WORK OF ADHESION AND HARDNESS FROM THE PULL-OFF OF A FLATTENED PARTICLE

A copper sphere on a tantalum nitride film is pressed against the film by surface attraction. If the copper flows under this load, the sphere acquires a flat facet, and the size of the facet sets the force needed to pull it off. On this page we infer the two parameters of a model of this contact, the work of adhesion W and the hardness H, from facet radii and pull-off forces. We then derive how the errors of the readings carry through to them.

1. The readings

The readings below are made up for this exercise and rounded as data are. Each line stands for one particle of radius R. The radius of its facet after resting on the film is a, and F is the tensile force, normal to the film, at which it comes off.

Diameter 2R (nm) | Facet radius a (nm) | Pull-off force F (nN)
50 | 5.1 | 330
100 | 6.7 | 510
200 | 10.4 | 860
400 | 14.3 | 1520

Errors are stated for natural logarithms, with each quantity in a fixed unit. Thus e_F is the error of ln F and s_F is its standard deviation, and likewise for the other quantities. To first order, s is the relative error. We take the errors to be Gaussian with zero mean, and independent between quantities and between particles, with s_F = 0.04, s_a = 0.05 and s_R = 0.02.

The problem is to find W and H with their errors, first from the 50 nm particle and then from all four, and to test the model against the readings.

2. Premises

P1. The particle is a sphere with a facet of radius a ≪ R. The film is a flat half-space that does not flow. Both are isotropic. The contact is dry and uncharged, and weight is omitted. W, the work needed to separate unit area of the two surfaces, and H are the same for all particles.

P2. At rest there is no external load. An attraction whose range is short compared with R acts across the gap around the facet. The contact is fully plastic, and the particle flows until the mean pressure on the facet has fallen to H. So H is the hardness under slow loading.

P3. The facet left by the flow is plane when unloaded and carries no residual stress.

P4. The pull is applied at controlled force and is too fast for flow. Both bodies respond with linear elasticity, the interface is frictionless, and separation starts from the edge of the facet. During the pull the attraction enters through W in Griffith's energy balance and is not counted again as a separate force.

The elastic response enters through the contact modulus E*, defined by

1/E* = (1 − ν_p²)/E_p + (1 − ν_f²)/E_f,

where E is Young's modulus, ν is Poisson's ratio, and p and f mark particle and film. For copper we use the compiled room-temperature values listed by Blaschke: C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The bulk modulus is B = (C₁₁ + 2C₁₂)/3. For the isotropic shear modulus μ we take the arithmetic mean of the Voigt and Reuss values,

μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
μ_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

Then E_p = 9Bμ/(3B + μ) = 128 GPa and ν_p = (3B − 2μ)/(6B + 2μ) = 0.345.

The film is a model solid with assumed values E_f = 300 GPa and ν_f = 0.3, which give E* = 101 GPa. We assign to ln E* an assumed standard deviation s_E = 0.1. Its error e_E is Gaussian with zero mean, independent of the readings and common to all particles. Since they rest on these assumptions and on made-up readings, the inferred W and H belong to the model and are not properties of copper or tantalum nitride.

3. From parameters to readings

Flattening. At a distance r > a from the axis, the gap between sphere and film is h = (r² − a²)/(2R), so r dr = R dh. Let p(h) be the attraction per unit area; its integral over all gaps is W. Summing over rings, as in Derjaguin's approximation, gives the total attraction

∫ p 2πr dr = 2πR ∫ p dh = 2πWR,

whatever the facet radius. By P2 this force equals πa²H, so

a = (2WR/H)^(1/2).   (1)

The cap missing from the sphere has the height a²/(2R) = W/H, the same for every particle size.

Pull-off. By P3 and P4, a contact of radius c ≤ a responds as a flat circular punch, whose stiffness is 2E*c by Boussinesq's solution. Under a tension T the displacement is T/(2E*c). The elastic energy is T²/(4E*c) and the potential energy of the load is −T²/(2E*c), so their sum is U = −T²/(4E*c). The energy released per unit of contact area lost is

G = (dU/dc)/(2πc) = T²/(8πE*c³).   (2)

The edge starts to recede when G reaches W at c = a. At fixed T, G rises as c falls, so the separation runs to completion. The pull-off force is therefore

F = (8πE*Wa³)^(1/2).   (3)

Inserting (1) gives

F = 2^(9/4) (πE*)^(1/2) W^(5/4) H^(−3/4) R^(3/4).   (4)

4. From readings to parameters

Forces alone cannot separate W from H. For any λ > 0, replacing W by λ³W and H by λ⁵H leaves (4) unchanged at every R, so a series of forces fixes the combination W⁵/H³ and no more. The same replacement turns a into a/λ. The facet radius therefore supplies the missing information.

Solving (3) for W, and then (1) for H, gives

W = F²/(8πE*a³),   H = 2WR/a² = F²R/(4πE*a⁵).   (5)

For the 50 nm particle, W = 0.32 J/m² and H = 0.62 GPa.

5. How the errors carry through

Both expressions in (5) are products of powers. Their logarithms are linear in the logarithms of the inputs, so without any expansion the errors of ln W and ln H are

e_W = 2e_F − 3e_a − e_E,
e_H = 2e_F − 5e_a + e_R − e_E.   (6)

We square and multiply these and take expectations. Products of different input errors average to zero by independence, which leaves

s_W² = 4s_F² + 9s_a² + s_E²,
s_H² = 4s_F² + 25s_a² + s_R² + s_E²,
cov(e_W, e_H) = 4s_F² + 15s_a² + s_E².   (7)

For one particle, s_W = 0.20 and s_H = 0.28. The facet radius enters (5) with the highest powers and makes the largest contribution to both variances: 58 % for W and 79 % for H.

The correlation coefficient, cov(e_W, e_H)/(s_W s_H), is 0.97. A facet read too large lowers W and H together, and an error in the force or the modulus moves both by the same factor. In the ratio W/H = a²/(2R) the force and the modulus cancel:

e_W − e_H = 2e_a − e_R.   (8)

The standard deviation of ln(W/H) is thus (4s_a² + s_R²)^(1/2) = 0.10, smaller than that of either parameter.

6. Combining the four particles

Applying (5) to each line of readings gives:

Diameter (nm) | W (J/m²) | H (GPa)
50 | 0.325 | 0.624
100 | 0.342 | 0.761
200 | 0.260 | 0.481
400 | 0.312 | 0.611

Write uᵢ for the column vector (ln W, ln H) of particle i, with N = 4 particles in all. The error e_E shifts every uᵢ equally and adds nothing to their scatter. The scatter has the 2 × 2 covariance matrix V given by (7) without the terms s_E², the same for each particle. The least-squares estimate u minimises

χ² = Σ (uᵢ − u)ᵀ V⁻¹ (uᵢ − u).   (9)

Setting the gradient to zero gives V⁻¹ Σ (uᵢ − u) = 0, so u is the plain mean of the uᵢ. The best W and H are the geometric means of the columns above:

W = 0.31 J/m²,   H = 0.61 GPa.

Their errors follow from (6) with e_F, e_a and e_R replaced by their means over the particles. Averaging divides the variances of the readings by N and leaves the common error untouched:

s_W² = (4s_F² + 9s_a²)/N + s_E²,
s_H² = (4s_F² + 25s_a² + s_R²)/N + s_E²,
cov(e_W, e_H) = (4s_F² + 15s_a²)/N + s_E².   (10)

Now s_W = 0.13 and s_H = 0.17, with a correlation coefficient of 0.97. Multiplying each estimate by exp(±s) gives the intervals of one standard deviation: 0.27 to 0.35 J/m² for W, and 0.52 to 0.72 GPa for H. The cap height is W/H = 0.50 nm, with s = 0.051.

In (10), the readings and the modulus contribute equally at N = 2.9 for W and at N = 6.9 for H. Further particles cannot bring s_W or s_H below s_E, whereas the error of ln(W/H) keeps falling as N^(−1/2).

The number of particles N is varied in the figure, which shows the standard deviations of ln W, ln H and ln(W/H) that follow from (10) at fixed s_F = 0.04, s_a = 0.05, s_R = 0.02 and s_E = 0.1. The curves for W and H level off towards s_E, so beyond a few tens of particles further readings gain little. The modulus cancels in the cap height W/H, whose error follows a straight line of slope −1/2 on the logarithmic axes.

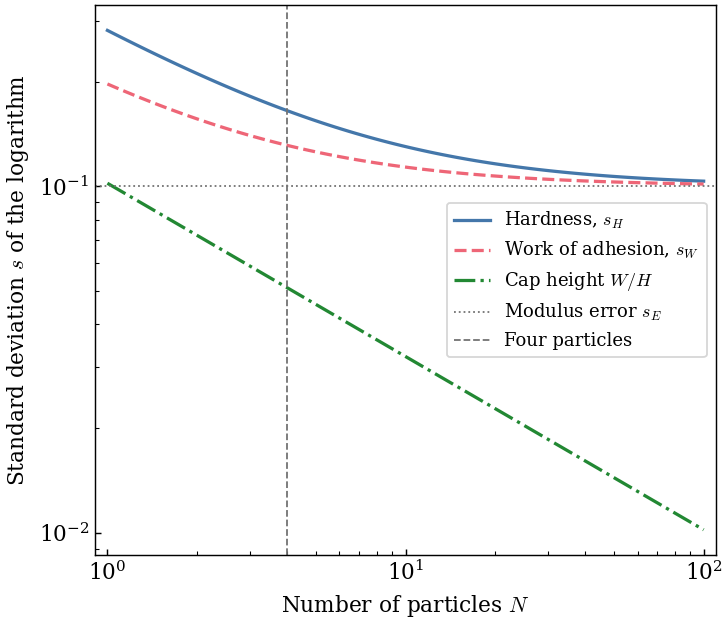

7. Testing the model

Scatter. Eight values have been fitted with two parameters. If the model and the stated errors hold, the minimum of (9) follows a χ² distribution with 6 degrees of freedom, which has mean 6 and standard deviation √12. We find χ² = 4.5, within one standard deviation of the mean.

Exponents. Let xᵢ be ln Rᵢ minus its mean over the particles, and let S = Σ xᵢ². The least-squares slope of ln F against ln R is Σ xᵢ ln Fᵢ/S. By (4), a point departs from the true line by e_F − 3e_R/4, so to first order in the errors the slope has the standard error [(s_F² + 9s_R²/16)/S]^(1/2). For ln a, equation (1) gives the departure e_a − e_R/2 and the standard error [(s_a² + s_R²/4)/S]^(1/2). The results are

force exponent: 0.736 ± 0.028, against 3/4 from (4);
facet exponent: 0.510 ± 0.033, against 1/2 from (1).

Each agrees with the model within one standard error, and neither depends on E*.

Geometry. By (1), a/R is largest for the smallest particle, where the fitted parameters give 0.20. There the cap height of a true sphere, R − (R² − a²)^(1/2), exceeds the value a²/(2R) used above by 1.0 %.

Flow at rest. By Hertz's theory, an elastic sphere pressed to the contact radius a would carry the mean pressure p_el = 4E*a/(3πR). For the flattening to be plastic, p_el must exceed H. The fitted parameters give p_el/H = 14 for the smallest particle and 5.0 for the largest, so all four meet this necessary condition.

Elastic pull. The mean tension at pull-off is σ = F/(πa²). Equation (3) gives σ² = 8E*W/(πa), and substituting W = Ha²/(2R) from (1) turns this into

σ² = 3H p_el.   (11)

A particle with p_el > H therefore has σ > √3 H. For the 50 nm particle, σ = 4.0 GPa, or 6.5 times H. This is why P4 has to require a pull too fast for flow. A contact that instead gave way at the mean tension H would part at F = πa²H = 2πWR, with exponent 1. The fitted force exponent lies 9.6 standard errors below that value.

Residual stress. The errors (10) are conditional on P3. If a uniform pressure H stayed locked in the contact, a net tension T would require a punch load T + πa²H superposed on it. By Irwin's relation, G is fixed by the inverse-square-root singularity of the stress at the edge, to which a uniform pressure adds nothing. The edge would then start to move at T = (8πE*Wa³)^(1/2) − πa²H. At the fitted parameters the subtracted term is the fraction H/σ of (3), which is 0.15 for the smallest particle and 0.26 for the largest.

8. Using the fitted parameters

For a particle of diameter 50 nm, equations (1) and (3) with the fitted W and H give a = 5.0 nm and F = 314 nN. At a specified radius, (4) shows that the error of the predicted ln F is e_E/2 + 5e_W/4 − 3e_H/4. On inserting (6), the modulus error and the facet errors cancel, and what remains is the mean of e_F − 3e_R/4 over the particles. The prediction thus has

s = [(s_F² + 9s_R²/16)/N]^(1/2) = 0.021.

Treating the errors of W, H and E* as independent would give (25s_W²/16 + 9s_H²/16 + s_E²/4)^(1/2) = 0.21, which is 9.9 times as large. To predict the pull-off force and its error from W and H by (4), you therefore need W and H together with their covariance, the value of E* used to obtain them, and the covariance −s_E² that each of their logarithms has with ln E* by (6).